\section*{Oxygen demand of Ru deposition from RuCp$_2$ and O$_2$}

\subsection*{The problem}

One cycle consists of an RuCp$_2$ pulse, a purge, an O$_2$ pulse and a second purge. I have four readings from steady cycling. They were made for this exercise and rounded as data are. Areal masses are in atomic mass units (amu) per nm$^2$, and each error is one standard deviation.

\begin{center}
\begin{tabular}{lll}
Reading & Symbol & Value \\
\hline
Net mass gain per cycle & $w$ & $367 \pm 3$ amu/nm$^2$ \\
Mass gain from before the RuCp$_2$ pulse to after its purge & $w_A$ & $587 \pm 3$ amu/nm$^2$ \\
O$_2$ molecules consumed per cycle & $U$ & $45.1 \pm 0.5$ nm$^{-2}$ \\
Share of the cycle's CO$_2$ released in the RuCp$_2$ pulse & $f$ & $0.132 \pm 0.005$ \\
\end{tabular}
\end{center}

I want to know:
\begin{enumerate}
\item how many Ru atoms are deposited per area and cycle, $n$;
\item how many ligand carbons per Ru atom leave as methane, $m$;
\item how many oxygen atoms the surface holds ready for the next RuCp$_2$ pulse, per deposited Ru atom ($s$) and per area ($S$);
\item how the errors of the readings carry through to these quantities.
\end{enumerate}

\subsection*{Premises}

I work under these premises.
\begin{itemize}
\item In steady cycling the surface returns to the same state after each cycle, with $n$ more Ru atoms per area. The film gains no carbon, hydrogen or oxygen.
\item Ligand carbon leaves as CO$_2$ or CH$_4$, and ligand hydrogen as H$_2$O or CH$_4$. No CO, H$_2$ or intact ligand leaves.
\item O$_2$ is the sole outside source of oxygen, and it enters in the O$_2$ pulse. The CO$_2$ and H$_2$O released in the RuCp$_2$ pulse therefore take their oxygen from the surface.
\item The errors of the four readings are independent, and I propagate them to first order.
\end{itemize}

The atomic masses I use are $M_{\mathrm{Ru}}=101.07$, $M_{\mathrm{C}}=12.011$, $M_{\mathrm{H}}=1.008$ and $M_{\mathrm{O}}=15.999$ amu. The precursor mass is $M_P=M_{\mathrm{Ru}}+10M_{\mathrm{C}}+10M_{\mathrm{H}}$.

\subsection*{Step 1: the oxygen balance}

I start with a general precursor whose ligands total C$_c$H$_h$O$_q$ per metal atom. If $m$ carbons leave as CH$_4$, they take $4m$ hydrogens with them. What remains to be burned gives $c-m$ molecules of CO$_2$ and $(h-4m)/2$ molecules of H$_2$O. These products contain $2(c-m)+(h-4m)/2$ oxygen atoms, of which the ligands supply $q$. The number of oxygen atoms taken from O$_2$ per metal atom is
\begin{equation}
D = 2(c-m)+\frac{h-4m}{2}-q = 2c+\frac{h}{2}-q-4m ,
\end{equation}
and the number of O$_2$ molecules is $D/2$. Each methane molecule saves four oxygen atoms: two that its carbon would have taken and two that its four hydrogens would have taken.

Each Cp ligand is C$_5$H$_5$, so RuCp$_2$ has $c=h=10$ and $q=0$. Hence
\begin{equation}
D = D_0-4m, \qquad D_0 = 2\cdot 10+\frac{10}{2} = 25 .
\end{equation}

\subsection*{Step 2: Ru atoms and methane}

The net gain is metal, so
\begin{equation}
n=\frac{w}{M_{\mathrm{Ru}}} = 3.63 \pm 0.03\ \mathrm{nm^{-2}} .
\end{equation}
The measured demand per Ru atom follows from the O$_2$ consumption:
\begin{equation}
\hat D=\frac{2U}{n}=\frac{2UM_{\mathrm{Ru}}}{w} = 24.8 \pm 0.3 .
\end{equation}
Solving the balance for the methane number gives
\begin{equation}
\hat m=\frac{D_0-\hat D}{4} .
\end{equation}

For the error I differentiate:
\begin{equation}
\delta \hat m=-\frac{\hat D}{4}\left(\frac{\delta U}{U}-\frac{\delta w}{w}\right),
\qquad
\sigma_m=\frac{\hat D}{4}\sqrt{\left(\frac{\sigma_U}{U}\right)^2+\left(\frac{\sigma_w}{w}\right)^2} .
\end{equation}
A relative error in either reading thus becomes an absolute error in $\hat m$ that is $\hat D/4=6.2$ times as large. With the data,
\begin{equation}
\hat m=0.04 \pm 0.09 .
\end{equation}

The estimate lies within one standard deviation of zero. One methane molecule per Ru atom, $m=1$, lies 11 standard deviations above it. I therefore adopt $m=0$ for the next steps and work out later what a small $m$ would change. With $m=0$ the demand is $D_0/2=12.5$ O$_2$ molecules per Ru atom.

A shared calibration error of the mass readings needs separate treatment, because it breaks the independence premise. If the recorded $w$ and $w_A$ must both be multiplied by $1+\lambda$, then $\hat D$ is divided by $1+\lambda$. The corrected estimate would reach $m=1$ when
\begin{equation}
\frac{\hat D}{1+\lambda}=D_0-4, \qquad \lambda=\frac{\hat D}{D_0-4}-1=18\,\% .
\end{equation}
The mass calibration would have to be wrong by this much to hide one methane molecule per Ru atom, with $U$ held at its reading.

The plot below shows the O$_2$ consumption that the oxygen balance requires as a function of the net mass gain, for $m=0$ and $m=1$, together with the pair of readings. The readings lie close to the line for $m=0$. At fixed $U$, the net mass gain would have to be 434 amu/nm$^2$ to reach the line for $m=1$.

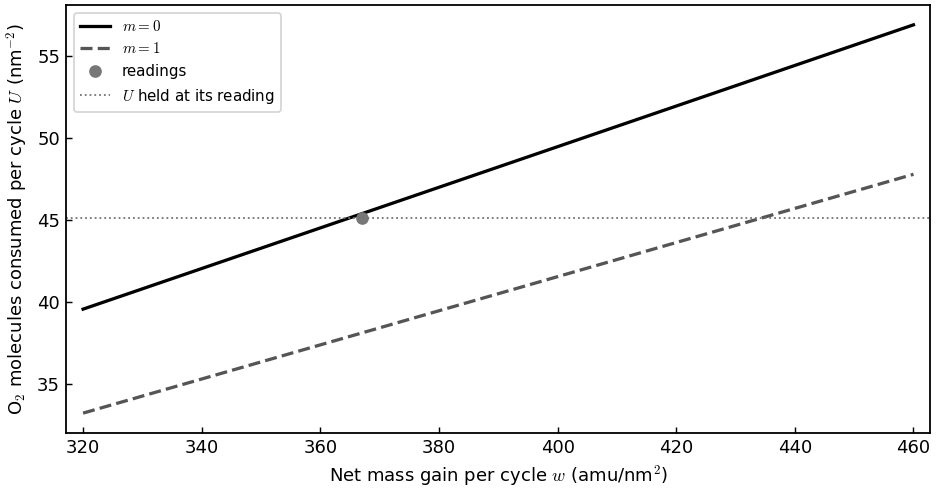

\subsection*{Step 3: what burns in the RuCp$_2$ pulse}

Let $a$ molecules of CO$_2$ and $b$ molecules of H$_2$O leave per Ru atom during the RuCp$_2$ pulse. With $m=0$ the whole cycle releases 10 CO$_2$ per Ru atom, so
\begin{equation}
a=10f=1.32 \pm 0.05 .
\end{equation}
The surface gains the precursor and loses the products:
\begin{equation}
w_A=n\left(M_P-aM_{\mathrm{CO_2}}-bM_{\mathrm{H_2O}}\right).
\end{equation}
I divide by $n=w/M_{\mathrm{Ru}}$ and write $\rho=w_A/w$. Then
\begin{equation}
b=\frac{M_P-\rho M_{\mathrm{Ru}}-aM_{\mathrm{CO_2}}}{M_{\mathrm{H_2O}}} .
\end{equation}
The mass ratio and its error are
\begin{equation}
\rho=1.599 \pm 0.015, \qquad
\sigma_\rho=\rho\sqrt{\left(\frac{\sigma_{w_A}}{w_A}\right)^2+\left(\frac{\sigma_w}{w}\right)^2} .
\end{equation}
Since $\rho$ and $f$ come from different readings, their errors are independent, and
\begin{equation}
\sigma_b^2=\left(\frac{M_{\mathrm{Ru}}}{M_{\mathrm{H_2O}}}\right)^2\sigma_\rho^2+\left(\frac{M_{\mathrm{CO_2}}}{M_{\mathrm{H_2O}}}\right)^2\sigma_a^2,
\qquad b=0.64 \pm 0.15 .
\end{equation}

Do carbon and hydrogen burn in the proportion in which the ligand holds them? The ligand has one hydrogen per carbon, so proportional burning means $2b=a$. Inserting $b$ into $b-a/2$ before propagating the errors, I find
\begin{equation}
b-\frac{a}{2}=-0.02 \pm 0.17 .
\end{equation}
This is within one standard deviation of zero, so the data are compatible with proportional burning.

\subsection*{Step 4: the surface oxygen}

Each CO$_2$ takes two oxygen atoms from the surface and each H$_2$O takes one:
\begin{equation}
s=2a+b=\frac{M_P-\rho M_{\mathrm{Ru}}}{M_{\mathrm{H_2O}}}-\kappa a,
\qquad
\kappa=\frac{M_{\mathrm{CO_2}}}{M_{\mathrm{H_2O}}}-2=0.443 .
\end{equation}

The errors of $a$ and $b$ are not independent. If $a$ is overestimated, the mass balance leaves less mass for water and $b$ is underestimated. Their covariance is $-(M_{\mathrm{CO_2}}/M_{\mathrm{H_2O}})\sigma_a^2$. The last form of $s$ takes care of this, since it contains $\rho$ and $a$ alone:
\begin{equation}
\sigma_s^2=\left(\frac{M_{\mathrm{Ru}}}{M_{\mathrm{H_2O}}}\right)^2\sigma_\rho^2+\kappa^2\sigma_a^2,
\qquad s=3.28 \pm 0.09 .
\end{equation}
Had I combined the errors of $2a$ and $b$ as if they were independent, I would have obtained $\pm 0.18$. The total oxygen is known better than that because a misassignment between CO$_2$ and H$_2$O at fixed released mass changes the oxygen count by $\kappa$ per CO$_2$ molecule, instead of by 2.

For the oxygen per area I go back to the raw readings, because $w$ enters both $n$ and $\rho$:
\begin{equation}
S=ns=\frac{1}{M_{\mathrm{H_2O}}}\left(\frac{M_P}{M_{\mathrm{Ru}}}w-w_A\right)-\frac{10\kappa f w}{M_{\mathrm{Ru}}} .
\end{equation}
The three derivatives give
\begin{equation}
\sigma_S^2=\left(\frac{M_P}{M_{\mathrm{Ru}}M_{\mathrm{H_2O}}}-\frac{\kappa a}{M_{\mathrm{Ru}}}\right)^2\sigma_w^2
+\frac{\sigma_{w_A}^2}{M_{\mathrm{H_2O}}^2}+(10\kappa n)^2\sigma_f^2 ,
\end{equation}
and the result is
\begin{equation}
S=11.9 \pm 0.4\ \mathrm{nm^{-2}} .
\end{equation}
In the order $w$, $w_A$, $f$, the contributions to $\sigma_S$ before squaring are 0.36, 0.17 and 0.080 nm$^{-2}$. The net mass gain contributes most. A reading of $w$ that is too high raises $n$ and lowers $\rho$, and the lower $\rho$ raises $s$. Both factors of $S=ns$ then err in the same direction. Multiplying $n$ and $s$ as if their errors were independent would give $\pm 0.34$ nm$^{-2}$, which is too small.

\subsection*{Step 5: where the oxygen goes}

After the RuCp$_2$ pulse, $10-a$ carbons and $10-2b$ hydrogens per Ru atom remain on the surface. Burning them takes
\begin{equation}
2(10-a)+\frac{10-2b}{2}=D_0-s
\end{equation}
oxygen atoms. The O$_2$ pulse must also restore the $s$ atoms that the RuCp$_2$ pulse consumed. The sum is $D_0$, whatever the split between the pulses. The O$_2$ consumption therefore tests the overall balance, while $\rho$ and $f$ are needed to find the split. Of the oxygen supplied, a share $s/D_0=13\,\%$ is stored for the next RuCp$_2$ pulse, and the rest burns ligand remnants during the O$_2$ pulse.

\subsection*{Step 6: the cost of setting $m=0$}

Suppose now that a small number $m$ of methane molecules per Ru atom leaves after all, and that all of it leaves in the RuCp$_2$ pulse. The cycle then releases $10-m$ CO$_2$ per Ru atom, so $a=f(10-m)$, and the mass balance gains a loss term $mM_{\mathrm{CH_4}}$. At fixed readings,
\begin{equation}
s(m)=\frac{M_P-\rho M_{\mathrm{Ru}}-mM_{\mathrm{CH_4}}}{M_{\mathrm{H_2O}}}-\kappa f(10-m),
\qquad
\frac{ds}{dm}=-\frac{M_{\mathrm{CH_4}}}{M_{\mathrm{H_2O}}}+\kappa f=-0.83 .
\end{equation}
For $m=\sigma_m$ the shift is $-0.07$, smaller in size than $\sigma_s$. If the methane leaves in the O$_2$ pulse instead, the loss term is absent from $w_A$ and the slope is $\kappa f=0.06$.

\subsection*{Answer}

Under the stated premises, the readings give $n=3.63 \pm 0.03$ Ru atoms per nm$^2$ and cycle, and a methane number $\hat m=0.04 \pm 0.09$, compatible with complete combustion. With $m=0$, each Ru atom requires 12.5 O$_2$ molecules. The surface supplies $s=3.28 \pm 0.09$ oxygen atoms per Ru atom in the RuCp$_2$ pulse, or $S=11.9 \pm 0.4$ per nm$^2$.